\section{Heat accumulation in a train of short pulses}

A diode junction receives $N$ equal heating pulses of width $t_p$ with period $T_r$, where $t_p\ll T_r$. The quantity sought is the residual temperature rise of the junction immediately before the next pulse would begin.

\subsection*{Model and conventions}

The diode is modelled as a germanium slab, $0\le x\le L$. During a pulse, a uniform heat flux $q$ enters the slab through the whole junction plane $x=0$. Between pulses no heat crosses that plane, and the sides and the back face $x=L$ are insulated. The conductivity $k$ and the heat capacity per volume $c$ are constant, and $D=k/c$. The rise $\theta(x,t)$ is measured from the uniform initial temperature. The first pulse starts at $t=0$, and the residual $R_N$ is the junction rise at $t=NT_r$.

The pulses last 200 ns and repeat at 50 kHz, so $T_r=$ 20 $\mu$s and the duty factor $d=t_p/T_r$ is 0.0100. The compiled conductivity is $k=$ 58 W/(m\,K) (Ioffe Institute). The other parameters are assumed: $c=$ 1.7 J/(cm$^3$\,K), $L=$ 0.8 mm and $q=$ 1000 W/mm$^2$. The temperatures below are therefore those of the model. The train has $N=$ 100 pulses.

Two facts about a single pulse, derived below, enter the attempt as well. The junction peaks at the end of the pulse with a rise
\begin{equation}
\Delta T_p=2q\sqrt{\frac{t_p}{\pi kc}},
\label{eq:peak}
\end{equation}
here 50.8 K. One period after its start, the pulse has left a fraction
\begin{equation}
r=\frac{1}{\sqrt d}-\sqrt{\frac1d-1}
\label{eq:r}
\end{equation}
of this peak, here 0.0501.

\subsection*{An attempt that is wrong}

\textbf{The following argument contains an error, and its result is wrong.}

After each pulse the junction cools, so its rise is written as a decay with one time constant,
\begin{equation}
\theta_1(t)=\Delta T_p\,e^{-(t-t_p)/\tau},\qquad t\ge t_p .
\label{eq:wrongtail}
\end{equation}
The constant is fixed by requiring the fraction $r$ at $t=T_r$:
\begin{equation}
\tau=\frac{T_r-t_p}{\ln(1/r)} ,
\end{equation}
which is 6.61 $\mu$s. At $t=NT_r$ the pulses started $T_r,2T_r,\dots,NT_r$ earlier. With $\rho=e^{-T_r/\tau}$, the pulse that started $mT_r$ earlier contributes $\Delta T_p\,r\rho^{m-1}$. The geometric sum is
\begin{equation}
R_N^{\rm wrong}=\Delta T_p\,r\,\frac{1-\rho^N}{1-\rho}
\;\longrightarrow\;\Delta T_p\,\frac{r}{1-\rho}\qquad(N\to\infty).
\label{eq:wrongsum}
\end{equation}
For 100 pulses this gives 2.68 K. The attempt concludes that the residual levels off and that a longer train adds no further heating.

\subsection*{The symptom}

The plateau contradicts energy conservation. The gradient $g=\partial\theta/\partial x$ obeys the diffusion equation. It starts at zero, equals $-q/k$ or zero at $x=0$, and vanishes at $x=L$. By the maximum principle $g\le0$ throughout, so the junction is at least as hot as any other plane of the slab. The slab loses no heat, hence
\begin{equation}
Nqt_p=c\int_0^L\theta(x,NT_r)\,dx\le cL\,R_N ,
\qquad
R_N\ge\frac{Nqt_p}{cL}.
\label{eq:floor}
\end{equation}
After 100 pulses the junction rise must therefore be at least 14.7 K, which is more than the attempt allows. The lower bound overtakes the plateau as soon as $N$ exceeds 18.2. Beyond that count, the attempt leaves part of the supplied energy unaccounted for.

\subsection*{The faulty line}

The faulty line is \eqref{eq:wrongtail}. The peak and the value at $t=T_r$ are right, and the summation is right for the assumed decay. The error is the form of the decay between and beyond those two points. A single time constant requires the cooling rate to stay proportional to the rise. In a slab heated from one face, the warm layer thickens as it cools, and the ratio of cooling rate to rise falls with time. The derivation below makes this quantitative.

\subsection*{The mended derivation}

\paragraph{One pulse.}
Let the slab first be so thick that its back face plays no part. Heat $Q$ per area, released at $x=0$ at time zero, produces
\begin{equation}
\theta(x,t)=\frac{Q}{\sqrt{\pi kc\,t}}\;e^{-x^2/(4Dt)} .
\label{eq:kernel}
\end{equation}
This function satisfies $c\,\partial_t\theta=k\,\partial_x^2\theta$, has zero gradient at $x=0$ for $t>0$, and contains the heat $c\int_0^\infty\theta\,dx=Q$. A pulse is a succession of releases $Q=q\,ds$ for $0<s<t_p$. After its end, the junction rise is
\begin{equation}
\theta_1(t)=\frac{q}{\sqrt{\pi kc}}\int_0^{t_p}\frac{ds}{\sqrt{t-s}}
=\Delta T_p\,\frac{\sqrt t-\sqrt{t-t_p}}{\sqrt{t_p}},\qquad t\ge t_p .
\label{eq:tail}
\end{equation}
During the pulse the upper limit is $t$, and the rise is $\Delta T_p\sqrt{t/t_p}$. The maximum lies at $t=t_p$, which confirms \eqref{eq:peak}; setting $t=T_r$ in \eqref{eq:tail} confirms \eqref{eq:r}.

Differentiation of \eqref{eq:tail} gives
\begin{equation}
-\frac{d\ln\theta_1}{dt}=\frac{1}{2\sqrt{t(t-t_p)}} .
\label{eq:rate}
\end{equation}
The local time constant $2\sqrt{t(t-t_p)}$ grows without limit. At $t=T_r$ it is already 39.8 $\mu$s, against the fixed 6.61 $\mu$s of the attempt. Between $T_r$ and $2T_r$ the true rise falls by a factor 0.706, whereas the exponential falls by a factor 0.0486.

\paragraph{The train.}
The diffusion equation is linear, so the contributions add:
\begin{equation}
R_N=\Delta T_p\sum_{m=1}^{N}\left(\sqrt{\frac md}-\sqrt{\frac md-1}\right).
\label{eq:sum}
\end{equation}
Each bracket equals $1/\bigl(\sqrt{m/d}+\sqrt{m/d-1}\bigr)$ and therefore satisfies
\begin{equation}
\frac12\sqrt{\frac dm}<\sqrt{\frac md}-\sqrt{\frac md-1}
<\frac{1}{2\sqrt{1-d}}\sqrt{\frac dm}.
\label{eq:bounds}
\end{equation}
The half-power tail $\frac12\sqrt{d/m}$ thus replaces every bracket with a relative error below $1/\sqrt{1-d}-1$, here 0.504\%. The remaining sum follows from the Euler--Maclaurin formula:
\begin{equation}
\sum_{m=1}^{N}\frac{1}{\sqrt m}=2\sqrt N+\zeta\!\left(\tfrac12\right)+\frac{1}{2\sqrt N}+O(N^{-3/2}).
\label{eq:em}
\end{equation}
Multiplication by $\frac12\Delta T_p\sqrt d$ gives, for $t_p\ll T_r$ and large $N$,
\begin{equation}
R_N\simeq\Delta T_p\sqrt{\frac{t_p}{T_r}}\,\bigl(\sqrt N-a\bigr),
\qquad a=-\tfrac12\,\zeta\!\left(\tfrac12\right),
\label{eq:result}
\end{equation}
with $a=$ 0.730. The first omitted term inside the bracket is $1/(4\sqrt N)$.

The leading term has a direct meaning. A constant flux equal to the mean flux $qd$, applied for the time $NT_r$, heats the junction by
\begin{equation}
2qd\sqrt{\frac{NT_r}{\pi kc}}=\Delta T_p\sqrt{dN}.
\label{eq:mean}
\end{equation}
The residual therefore follows the heating by the mean power, lowered by the constant $a\,\Delta T_p\sqrt d$. The exponential tail loses this growth because its sum over past pulses converges, while $\sum m^{-1/2}$ diverges.

\paragraph{The back face.}
An insulated face at $x=L$ is represented by image sources at $x=\pm2nL$, $n=1,2,\dots$ They multiply the junction value of \eqref{eq:kernel} by
\begin{equation}
1+2\sum_{n=1}^{\infty}e^{-n^2L^2/(Dt)} .
\label{eq:images}
\end{equation}
This factor grows with $t$. Since $n^2\ge n$, the relative increase of $R_N$ is at most
\begin{equation}
\frac{2e^{-y}}{1-e^{-y}},\qquad y=\frac{L^2}{DNT_r}.
\label{eq:backbound}
\end{equation}
With $D=$ 0.341 cm$^2$/s, the bound is 0.0169\% after 100 pulses. Result \eqref{eq:result} thus requires $N\ll L^2/(DT_r)$, and the right-hand side is 938 here. It cannot hold for unlimited $N$, because the lower bound \eqref{eq:floor} grows as $N$ and would overtake $\sqrt N$.

\paragraph{A check by another route.}
The cosine modes of the insulated slab decay at the rates $\lambda_n=n^2\pi^2D/L^2$. The same train then gives
\begin{equation}
R_N=\frac{q}{cL}\left[Nt_p+2\sum_{n=1}^{\infty}\frac{e^{\lambda_nt_p}-1}{\lambda_n}\,
\frac{1-e^{-\lambda_nNT_r}}{e^{\lambda_nT_r}-1}\right].
\label{eq:modes}
\end{equation}
This expression contains the back face from the start and uses no half-power tail. It yields 47.3 K for 100 pulses, compared with 47.3 K from \eqref{eq:sum}.

\subsection*{Size of the error}

The table lists the residual rise in kelvin.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & Sum \eqref{eq:sum} & Formula \eqref{eq:result} & Wrong \eqref{eq:wrongsum}\\
\hline
1 & 2.55 & 1.37 & 2.55\\
10 & 12.8 & 12.4 & 2.68\\
30 & 24.4 & 24.1 & 2.68\\
100 & 47.3 & 47.1 & 2.68\\
\hline
\end{tabular}
\end{center}

For $N=1$ the attempt agrees with the sum because $\tau$ was chosen to make it agree. A comparison after one pulse therefore cannot reveal the slip. The large-$N$ formula is low in that row, since the omitted term $1/(4\sqrt N)$ is then comparable with $1-a$.

After 100 pulses the attempt is too low by 44.6 K, and the true residual is 17.6 times the predicted one. This ratio depends on $d$ and $N$ alone, because $\Delta T_p$ cancels; within the thick-slab model, the assumed flux and heat capacity do not affect it.

The slip also changes the answer to a design question: how many pulses bring the residual up to the single-pulse peak? Setting $R_N=\Delta T_p$ in \eqref{eq:result} gives
\begin{equation}
N=\left(\frac{1}{\sqrt d}+a\right)^2 ,
\end{equation}
which is 115 here. The exponential attempt levels off at 5.27\% of the peak and predicts that this point is never reached.

How does the residual grow with the length of the train, and when does it reach the single-pulse peak? The plot shows formula \eqref{eq:result}, the values of the sum \eqref{eq:sum} from the table, the wrong result \eqref{eq:wrongsum} and the lower bound \eqref{eq:floor} against $N$, with $t_p=$ 200 ns, a repetition rate of 50 kHz, $q=$ 1000 W/mm$^2$, $L=$ 0.8 mm and the material parameters held fixed. The formula follows the sum closely from 10 pulses on and crosses the peak at $N=$ 115, whereas the attempt stays on its plateau and falls below the energy bound beyond $N=$ 18.2.

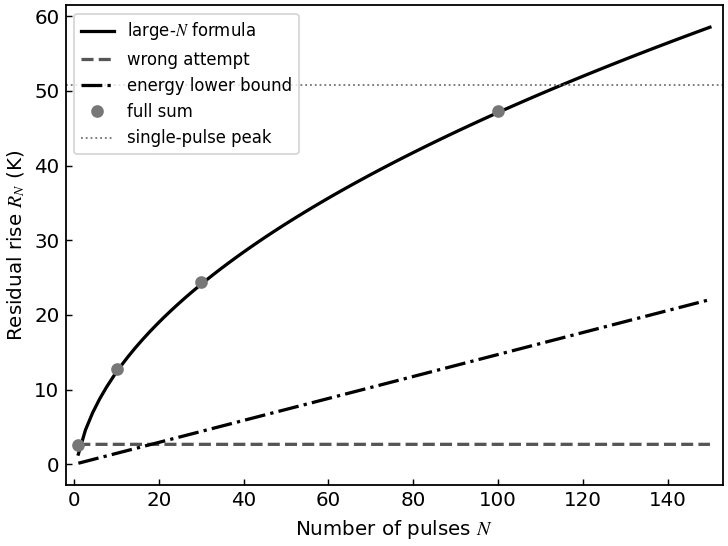

